# Which wire sheds the most heat at each air speed?

You took the crossing near 0.6 m/s in panel (b) as the place to switch from the thick polymer coat to bare wire. That crossing only says that those two lose equal heat. Follow it straight up to the dashed curve: a third option is doing better there.

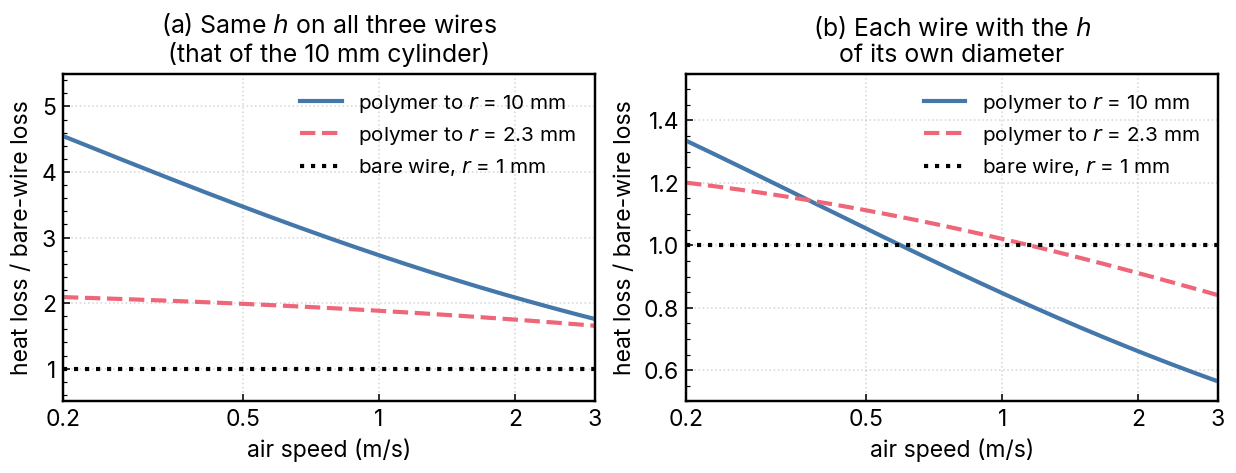

For the greatest heat loss at a fixed wire temperature, follow whichever curve is on top in (b):

- **Thick coat (10 mm outer radius):** best in slow air, up to where blue meets dashed.
- **Thin coat (2.3 mm):** best from there until dashed meets dotted.
- **Bare wire (1 mm):** best in faster air.

Polymer adds a resistance proportional to $\ln(r/a)$, where $r$ is the outer radius and $a$ the wire radius. This resistance doesn't depend on air speed $U$. In return, the larger surface lowers the resistance between surface and air, which varies roughly as $1/\sqrt{rU}$ in a cross-flow. Faster air shrinks that second resistance, so there is less for a coat to save.

You can test this with your own 0.6 m/s. A coat breaks even with bare wire when the resistance it adds equals the resistance it saves, which gives

$$\frac{1}{\sqrt U}\propto\frac{\ln(r/a)}{1-\sqrt{a/r}}.$$

The right-hand side is 3.37 for the thick coat and 2.45 for the thin one. The thin coat should therefore hold out to a speed $(3.37/2.45)^2\approx1.9$ times higher. Multiply 0.6 m/s by that and check where dashed meets dotted.

Panel (a) shows no such handovers because it gives all three wires the heat-transfer coefficient $h$ of the 10 mm cylinder. That takes away the small wire's advantage: at the same air speed, its own $h$ is larger.

Treat the switching speeds as approximate. The curves come from an empirical convection formula with rough air properties and leave out radiation, so a lead of a few per cent doesn't settle the choice.